# Phonon-limited saturation velocity of graphene: limits and scaling

## 1. Model and result

The model rests on four premises.

1. **Band.** The carriers are electrons of uniform sheet density $n>0$ in an isotropic conical band $E=\hbar v_F k$, with fourfold degeneracy (two spins, two valleys). Energies are measured from the apex. The group velocity has magnitude $v_F$ and points along the wave vector. The valence band is full and takes no part.
2. **Occupation.** "Forward" is the direction of drift, and $\theta$ is the angle of the wave vector from it. States with $\cos\theta>0$ are filled up to a radius $k_+$ and the others up to $k_-$, with $0\le k_-\le k_+$. The two half-discs have edge energies $E_\pm=\hbar v_Fk_\pm$, which differ by $\Delta=E_+-E_-$.
3. **Phonon.** One dispersionless optical phonon of angular frequency $\omega$ scatters electrons between the half-discs. The lattice is at zero temperature and the edges are sharp; Section 7 relaxes this premise.
4. **Saturation.** The field moves electrons from the backward to the forward half-disc until phonon emission becomes possible or the backward half-disc is empty. Emission is taken to be fast enough to hold $\Delta$ at its threshold.

The saturation velocity $v_{\rm sat}$ is the mean forward velocity in this state. The magnitude of the current per unit width is $j=env_{\rm sat}$, with $e$ the elementary charge. The same sheet at rest has Fermi wave number $k_F=\sqrt{\pi n}$ and Fermi energy $E_F=\hbar v_Fk_F$. Define

$$
n_*=\frac{\omega^2}{2\pi v_F^2},\qquad \nu=\frac{n}{n_*}=2\left(\frac{E_F}{\hbar\omega}\right)^2,\qquad v_0=\frac{2v_F}{\pi},\qquad v_\infty=\frac{2\omega}{\pi\sqrt{\pi n}}. \tag{1}
$$

**Result.** Under premises 1 to 4,

$$
v_{\rm sat}=\frac{2\omega}{\pi\sqrt{\pi n}}\sqrt{1-\frac{\omega^2}{4\pi n v_F^2}}\qquad\text{for } n\ge n_*, \tag{2}
$$

and $v_{\rm sat}=v_0$ for $n\le n_*$. Both ranges lie on one curve,

$$
v_{\rm sat}=v_0\,u(\nu),\qquad u(\nu)=\begin{cases}1, & \nu\le1,\\ \dfrac{\sqrt{2\nu-1}}{\nu}, & \nu\ge1.\end{cases} \tag{3}
$$

For a model of graphene on SiO₂, with an assumed interface phonon energy of 55 meV and an assumed band velocity of 10⁶ m/s, a density of 3 × 10¹² cm⁻² gives a saturation velocity of 1.72 × 10⁷ cm/s.

## 2. Proof of the result

**Threshold.** At zero lattice temperature there are no phonons to absorb. An electron that emits one starts at an energy of at most $E_+$ and must end in an empty state, and the empty states lie above $E_-$. Emission therefore requires $E_+-\hbar\omega>E_-$, and its threshold is $\Delta=\hbar\omega$. With $q=\omega/v_F$, the threshold reads $k_+-k_-=q$.

**Density and flux.** There are $4/(2\pi)^2=1/\pi^2$ states per unit area of the sheet and per unit area of wave-vector space. The half-discs have areas $\pi k_\pm^2/2$, so

$$
n=\frac{k_+^2+k_-^2}{2\pi}. \tag{4}
$$

Each state carries a forward velocity $v_F\cos\theta$. The integral of $\cos\theta$ is $2$ over the forward half-circle and $-2$ over the backward one, and the radial integrals give $k_\pm^2/2$. Hence

$$
n\,v_{\rm sat}=\frac{v_F}{\pi^2}\left(k_+^2-k_-^2\right),\qquad v_{\rm sat}=v_0\,\frac{k_+^2-k_-^2}{k_+^2+k_-^2}. \tag{5}
$$

**Radii.** Equation (4) can be written $k_+^2+k_-^2=\nu q^2$. The identity $(k_++k_-)^2+(k_+-k_-)^2=2(k_+^2+k_-^2)$ and the threshold condition then give $k_++k_-=q\sqrt{2\nu-1}$, so that

$$
k_\pm=\frac q2\left(\sqrt{2\nu-1}\pm1\right),\qquad k_+^2-k_-^2=q^2\sqrt{2\nu-1}. \tag{6}
$$

Insertion in (5) gives the second line of (3). Since $v_\infty=v_0\sqrt{2/\nu}$, that line equals $v_\infty\sqrt{1-1/(2\nu)}$, which is (2).

**Range.** A radius cannot be negative, and (6) gives $k_-\ge0$ for $\nu\ge1$. For $\nu<1$ the backward half-disc empties first. Then $k_+=\sqrt{2\pi n}<q$, no electron has enough energy to emit, and (5) with $k_-=0$ gives $v_0$. The zero of the square root in (2) at $n=n_*/2$ lies outside the range of (2) and describes no state of the model.

## 3. Dimensional analysis and local exponents

**Statement.** Any velocity built from $n$, $\omega$, $v_F$ and $\hbar$ is $v_F$ times a function of $\nu$. A single number $s$ therefore fixes all three logarithmic sensitivities:

$$
\frac{\partial\ln v_{\rm sat}}{\partial\ln n}=-s,\qquad \frac{\partial\ln v_{\rm sat}}{\partial\ln\omega}=2s,\qquad \frac{\partial\ln v_{\rm sat}}{\partial\ln v_F}=1-2s. \tag{7}
$$

For the half-disc model, $s=0$ when $\nu\le1$, and

$$
s=\frac{\nu-1}{2\nu-1}\qquad\text{for }\nu\ge1. \tag{8}
$$

**Proof.** A product $n^a\omega^bv_F^c\hbar^d$ is dimensionless if the powers of mass, length and time vanish. Mass requires $d=0$, length then requires $c=2a$, and time requires $b=-c$. Every dimensionless product is thus a power of $nv_F^2/\omega^2=\nu/2\pi$, and Buckingham's theorem gives the stated form. Define $s=-d\ln u/d\ln\nu$. The chain rule with $\nu\propto nv_F^2\omega^{-2}$ gives (7). From (3), $d\ln u/d\ln\nu=\nu/(2\nu-1)-1$, which gives (8).

**Consequences.** If $v_{\rm sat}$ is independent of $\omega$, then $s=0$, and it is also independent of $n$ and proportional to $v_F$. If it is independent of $v_F$, then $s=1/2$, and it is proportional to $\omega/\sqrt n$. These two power laws follow from dimensions alone; the half-disc geometry supplies their coefficients in $v_0$ and $v_\infty$.

By (8), $s$ rises monotonically from $0$ towards $1/2$. The saturation velocity therefore does not increase with density, does not decrease with phonon frequency, and increases with band velocity. The current has the density exponent $1-s>1/2$, so it increases with $n$ throughout.

## 4. Regimes of density

### High density

**Statement.** For $\nu\ge1$,

$$
\frac{v_{\rm sat}}{v_\infty}=1-\frac{1}{4\nu}-\rho,\qquad \frac{1}{32\nu^2}<\rho<\frac{1}{20\nu^2}, \tag{9}
$$

and $\rho$ approaches its lower bound as $\nu\to\infty$. The leading correction, $1/(4\nu)=(\hbar\omega/E_F)^2/8$, is of second order in the ratio of phonon energy to Fermi energy.

**Proof.** Put $z=1/(2\nu)$, so that $0<z\le1/2$ and $v_{\rm sat}/v_\infty=\sqrt{1-z}$. Then

$$
\rho=1-\frac z2-\sqrt{1-z}=\frac{\left(1-\sqrt{1-z}\right)^2}{2}=\frac{1}{8\nu^2\left(1+\sqrt{1-z}\right)^2}.
$$

The factor $8(1+\sqrt{1-z})^2$ tends to $32$ from below as $z\to0$. Its smallest value, at $z=1/2$, exceeds $20$. This proves both bounds.

### Low density and the end of the plateau

**Statement.** For $\nu\le1$ the velocity stays on the plateau $v_0$, with no correction in $n$. Just above it, with $\delta=\nu-1$,

$$
\frac{v_{\rm sat}}{v_0}=1-\frac{\delta^2}{2}+\delta^3+O(\delta^4). \tag{10}
$$

The velocity and its first derivative are continuous at $n_*$, while $d^2u/d\nu^2$ jumps from $0$ to $-1$.

**Proof.** The second line of (3) can be written

$$
u=\sqrt{1-\left(1-\frac1\nu\right)^2}.
$$

Here $(1-1/\nu)^2=\delta^2/(1+\delta)^2=\delta^2-2\delta^3+O(\delta^4)$, and expansion of the root gives (10). The linear term is absent because $k_-\simeq q\delta/2$ by (6), so the backward population starts as $\delta^2$. The same form of $u$ shows that $v_0$ is the largest saturation velocity of the model.

### Current

**Statement.** With $j_*=en_*v_0=e\omega^2/(\pi^2v_F)$, the current is $j=j_*\nu$ on the plateau and $j=j_*\sqrt{2\nu-1}$ above it. For $n\ge n_*$ its square is linear in density:

$$
j^2=\frac{4e^2\omega^2}{\pi^3}\left(n-\frac{n_*}{2}\right). \tag{11}
$$

**Proof.** Multiply (3) by $en=en_*\nu$, square the upper branch, and use $2j_*^2/n_*=4e^2\omega^2/\pi^3$.

**Consequences.** The slope of the line (11) determines $\omega$, and its extrapolated intercept $n_*/2$ then determines $v_F$. The current gained per added charge is

$$
\frac1e\frac{dj}{dn}=(1-s)\,v_{\rm sat}=\frac{v_0}{\sqrt{2\nu-1}}\qquad(\nu\ge1).
$$

It equals $v_{\rm sat}$ at the end of the plateau and tends to $v_{\rm sat}/2$ at high density.

## 5. Regimes of phonon frequency and band velocity

### Phonon frequency

**Statement.** At fixed $n$ and $v_F$, let $\omega_*=v_F\sqrt{2\pi n}=\sqrt2\,E_F/\hbar$ and $w=\omega/\omega_*$. For $w\ge1$ the velocity is $v_0$, independent of the phonon. For $w\le1$,

$$
\frac{v_{\rm sat}}{v_0}=w\sqrt{2-w^2}=\begin{cases}\sqrt2\,w\left[1-\dfrac{w^2}{4}+O(w^4)\right], & w\to0,\\ 1-2(1-w)^2+O\!\left((1-w)^3\right), & w\to1.\end{cases} \tag{12}
$$

**Proof.** By (1), $\nu=1/w^2$. Insertion in (3) gives the closed form, and insertion in (9) gives the small-$w$ expansion. Near $w=1$, $\delta=2(1-w)$ to first order, and (10) gives the second expansion.

A soft phonon thus limits the velocity in proportion to its energy. Raising the phonon energy beyond $\sqrt2\,E_F$ gives no further gain.

### Band velocity

**Statement.** At fixed $n$ and $\omega$, let $v_*=\omega/\sqrt{2\pi n}$ and $r=v_F/v_*$. For $r\le1$ the velocity is $2v_F/\pi$. For $r\ge1$,

$$
v_{\rm sat}=v_\infty\sqrt{1-\frac{1}{2r^2}}=\begin{cases}\dfrac{2v_F}{\pi}\left[1-2(r-1)^2+O\!\left((r-1)^3\right)\right], & r\to1,\\ v_\infty\left[1-\dfrac{1}{4r^2}+O(r^{-4})\right], & r\to\infty.\end{cases} \tag{13}
$$

**Proof.** Now $\nu=r^2$, and $v_\infty$ does not contain $v_F$. Equation (10) with $\delta=2(r-1)$ to first order gives the first expansion, and (9) gives the second.

Raising $v_F$ from $v_*$ without limit therefore increases $v_{\rm sat}$ by a factor of $\sqrt2$ in all.

### Why the band velocity cancels

**Statement.** Replace the cone by a fourfold degenerate isotropic band $E(k)$ that is smooth and has positive slope for $k>0$, and keep the other premises. To first order in $\omega$ at fixed $n$, the saturation velocity is still $v_\infty$.

**Proof.** The group velocity is $\hbar^{-1}dE/dk$. The contributions of states with $k<k_-$ cancel between the two half-discs, which leaves

$$
n\,v_{\rm sat}=\frac{2}{\pi^2\hbar}\int_{k_-}^{k_+}k\,\frac{dE}{dk}\,dk=\frac{2}{\pi^2\hbar}\int_{E_-}^{E_+}k(E)\,dE.
$$

As $\omega\to0$, both radii tend to $k_F$ by (4), and the last integral becomes $\hbar\omega k_F$ to first order. Division by $n=k_F^2/\pi$ gives $2\omega/(\pi k_F)=v_\infty$. A steeper band makes each uncompensated electron faster and narrows the shell that holds them in the same proportion.

## 6. Crossovers

**Statement.** The passage from the plateau to the inverse square-root law is marked by four values of $\nu$.

| Criterion | $\nu$ | $\hbar\omega/E_F$ | $v_{\rm sat}/v_0$ |
|---|---|---|---|
| Backward half-disc begins to fill | $1$ | $\sqrt2$ | $1$ |
| Exponent halfway, $s=1/4$ | $3/2$ | $2/\sqrt3$ | $2\sqrt2/3$ |
| Asymptotes cross, $v_\infty=v_0$ | $2$ | $1$ | $\sqrt3/2$ |
| Velocity is half the plateau value | $4+2\sqrt3$ | $(\sqrt3-1)/\sqrt2$ | $1/2$ |

At every density the smaller of the two asymptotes brackets the velocity:

$$
\frac{\sqrt3}{2}\,\min(v_0,v_\infty)\le v_{\rm sat}\le\min(v_0,v_\infty). \tag{14}
$$

For a tolerance $0<\varepsilon\le1-1/\sqrt2$, the fractional shortfall $1-v_{\rm sat}/v_\infty$ is at most $\varepsilon$ when

$$
\nu\ge\nu_\varepsilon=\frac{1}{2\varepsilon(2-\varepsilon)}. \tag{15}
$$

**Proof.** The first row is the condition $k_-=0$ in (6). The second follows from (8), and by (7) it is also the point at which $v_{\rm sat}$ is equally sensitive to $\omega$ and to $v_F$. The third follows from $v_\infty/v_0=\sqrt{2/\nu}$. For the fourth, $u=1/2$ gives $\nu^2-8\nu+4=0$, and the root with $\nu\ge1$ is taken. The energy ratios are $\sqrt{2/\nu}$, by (1).

For $\nu\le2$ the smaller asymptote is $v_0$, and $v_{\rm sat}/v_0$ falls from $1$ to $\sqrt3/2$. For $\nu\ge2$ it is $v_\infty$, and $v_{\rm sat}/v_\infty=\sqrt{1-1/(2\nu)}$ rises from $\sqrt3/2$ towards $1$. This proves (14) and places the largest departure from the asymptotes at $E_F=\hbar\omega$. Solving $\sqrt{1-1/(2\nu)}\ge1-\varepsilon$ for $\nu$ gives (15).

The saturation velocity (3) is plotted against density with its two asymptotes, at zero temperature and for the assumed phonon energy of 55 meV and band velocity of 10⁶ m/s. It stays on the plateau $v_0$ up to $n_*$, here 1.11 × 10¹¹ cm⁻², and then bends smoothly towards $v_\infty\propto n^{-1/2}$, which it approaches from below. Its shortfall from the smaller asymptote is largest, 13.4%, where the two cross at $2n_*$.

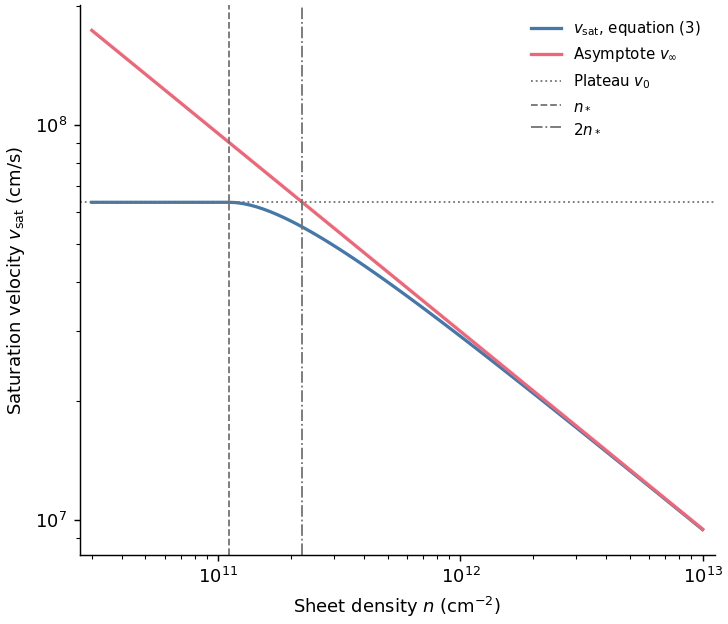

## 7. Regimes of temperature

A temperature $T$ adds one dimensionless group, $k_BT/\hbar\omega$, where $k_B$ is Boltzmann's constant. In this section the forward and backward states have occupations $f(E-E_\pm)$, with $f(E)=1/(1+e^{E/k_BT})$, so that $E_\pm$ are chemical potentials. The phonons have the Bose occupation $N=1/(e^{\hbar\omega/k_BT}-1)$ at the same temperature.

### Rounding of the threshold

**Statement.** Take the transition weight, including the densities of states, to be independent of energy, and extend the energy integrals over the whole axis. The net rate of transfer from forward to backward states is then proportional to

$$
\Phi(\Delta)=W(\Delta-\hbar\omega)-W(-\Delta-\hbar\omega)+2N\Delta,\qquad W(y)=\frac{y}{1-e^{-y/k_BT}}. \tag{16}
$$

For $\Delta\ge0$ and $T\to0$, this tends to $\max(\Delta-\hbar\omega,0)$, which has the threshold of Section 2. At finite temperature the value at that threshold is

$$
\Phi(\hbar\omega)=k_BT+\frac{\hbar\omega}{\sinh(\hbar\omega/k_BT)}. \tag{17}
$$

When $k_BT$ is large compared with both $\hbar\omega$ and $\Delta$,

$$
\Phi=2\Delta\left[\frac{k_BT}{\hbar\omega}-\frac{\hbar\omega}{12k_BT}\right]+O(T^{-3}). \tag{18}
$$

**Proof.** The Fermi function obeys

$$
f(E-y)\,[1-f(E)]=\frac{f(E-y)-f(E)}{1-e^{-y/k_BT}},
$$

and the numerator integrates to $y$. Thus $W(y)$ is the integral of an occupied initial state times an empty final state. Transfer from forward to backward states contributes $(N+1)W(\Delta-\hbar\omega)$ by emission and $NW(\Delta+\hbar\omega)$ by absorption. The reverse processes subtract $NW(\hbar\omega-\Delta)$ and $(N+1)W(-\Delta-\hbar\omega)$. The identity $W(y)-W(-y)=y$ reduces the sum to (16).

As $T\to0$, $N\to0$ and $W(y)\to\max(y,0)$. Equation (17) follows from $W(0)=k_BT$ and $1/(e^b-1)-1/(e^{2b}-1)=1/(2\sinh b)$, with $b=\hbar\omega/k_BT$. The expansions $W=k_BT+y/2+y^2/(12k_BT)+O(T^{-3})$ and $N=1/b-1/2+b/12+O(b^3)$ give (18).

**Consequences.** At low temperature the threshold is rounded over an energy of order $k_BT$. At high temperature the rate is linear in $\Delta$ through the order shown in (18) and has no threshold at which $\Delta$ could be held. The crossover scale is $T_\omega=\hbar\omega/k_B$.

### Smearing of the edges

**Statement.** Impose $\Delta=\hbar\omega$ as a condition at finite temperature, and let $E_-\gg k_BT$. Apart from terms of order $e^{-E_-/k_BT}$,

$$
v_{\rm sat}(T)=v_0\,\frac{\sqrt{2(\nu-\nu_T)-1}}{\nu},\qquad \nu_T=\frac{2\pi^2}{3}\left(\frac{k_BT}{\hbar\omega}\right)^2. \tag{19}
$$

The leading relative change is

$$
\frac{v_{\rm sat}(T)}{v_{\rm sat}(0)}-1\simeq-\frac{\pi^2}{6}\,\frac{(k_BT/E_F)^2}{1-1/(2\nu)}. \tag{20}
$$

**Proof.** Put $\kappa=k_BT/\hbar v_F$ and $\eta_\pm=E_\pm/k_BT$. The two populations have densities $\kappa^2\mathcal F(\eta_\pm)/\pi$ and mean forward velocities $\pm v_0$, where

$$
\mathcal F(\eta)=\int_0^\infty\frac{t\,dt}{1+e^{t-\eta}}=\frac{\eta^2}{2}+\frac{\pi^2}{6}-\mathcal F(-\eta).
$$

The second equality is the reflection formula of this Fermi–Dirac integral. Bounding the integrand gives $0<\mathcal F(-\eta)<e^{-\eta}$, and these are the terms dropped.

With $k_\pm=E_\pm/\hbar v_F$, the constant $\pi^2/6$ cancels in the difference of the populations, so the flux keeps the form in the first of equations (5). In their sum it adds $\pi\kappa^2/3=\nu_Tn_*$ to the right side of (4). The radii are therefore given by (6) with $\nu-\nu_T$ in place of $\nu$. Dividing the flux by the full density gives (19). To first order the relative change is $-\nu_T/(2\nu-1)$, which is (20) by (1).

**Consequence.** Edge smearing is governed by $E_F/k_B$, and threshold rounding by $T_\omega$. For $\nu>2$, $T_\omega$ is the lower of the two scales.

## 8. Numbers for the model of graphene on SiO₂

All values below belong to the model, with the assumed phonon energy of 55 meV and the assumed band velocity of 10⁶ m/s. At the density 3 × 10¹² cm⁻² and zero temperature they are as follows.

| Quantity | Value |
|---|---|
| Phonon angular frequency $\omega$ | 8.36 × 10¹³ s⁻¹ |
| Fermi energy $E_F$ | 202 meV |
| Plateau limit $n_*$ | 1.11 × 10¹¹ cm⁻² |
| Reduced density $\nu$ | 27.0 |
| Forward edge $E_+$ | 228 meV |
| Backward edge $E_-$ | 173 meV |
| Plateau velocity $v_0$ | 6.37 × 10⁷ cm/s |
| Asymptote $v_\infty$ | 1.733 × 10⁷ cm/s |
| Saturation velocity $v_{\rm sat}$ | 1.717 × 10⁷ cm/s |
| Current per width $j$ | 825 A/m |

**Position among the crossovers.** The exponent is halfway at 1.67 × 10¹¹ cm⁻², the asymptotes cross at 2.22 × 10¹¹ cm⁻², and the velocity is half its plateau value at 8.29 × 10¹¹ cm⁻². For a tolerance of 1%, (15) requires a density of at least 2.79 × 10¹² cm⁻². The chosen density exceeds all four values. Its shortfall from $v_\infty$ is 0.930%, of which the term $1/(4\nu)$ in (9) supplies 0.926 percentage points.

To reach the plateau at this density, the phonon energy would have to rise to 286 meV, or the band velocity would have to fall to 1.92 × 10⁵ m/s.

**Sensitivities.** The exponents (7) are −0.491 for density, 0.981 for phonon frequency and 0.0189 for band velocity. Doubling the density multiplies $v_{\rm sat}$ by 0.710, and doubling the phonon energy multiplies it by 1.94. Halving the band velocity multiplies it by 0.971, and doubling the band velocity by 1.007. Of the two assumed parameters, the phonon energy has the larger influence.

**Density dependence.** Equations (1), (3) and (8) give the following values. The first row lies on the plateau.

| $n$ (cm⁻²) | $\nu$ | $v_{\rm sat}$ (cm/s) | $v_\infty$ (cm/s) | $j$ (A/m) | $s$ |
|---|---|---|---|---|---|
| 5 × 10¹⁰ | 0.450 | 6.37 × 10⁷ | 1.34 × 10⁸ | 51.0 | 0 |
| 2 × 10¹¹ | 1.80 | 5.70 × 10⁷ | 6.71 × 10⁷ | 183 | 0.308 |
| 10¹² | 9.00 | 2.92 × 10⁷ | 3.00 × 10⁷ | 467 | 0.471 |
| 3 × 10¹² | 27.0 | 1.72 × 10⁷ | 1.73 × 10⁷ | 825 | 0.491 |
| 10¹³ | 90.0 | 9.46 × 10⁶ | 9.49 × 10⁶ | 1520 | 0.497 |

**Temperature.** At the density 3 × 10¹² cm⁻², the scale $T_\omega$ is 638 K and $E_F/k_B$ is 2340 K. At 77 K the ratio $k_BT/\hbar\omega$ is 0.121, and (19) lowers the velocity by 0.181%. At 300 K, with $\Delta$ still held at $\hbar\omega$, (19) lowers it by 2.78%, to 1.67 × 10⁷ cm/s. At that temperature $k_BT/\hbar\omega$ is 0.470, so the threshold is rounded over nearly half the phonon energy, while edge smearing changes the velocity by less than one part in twenty.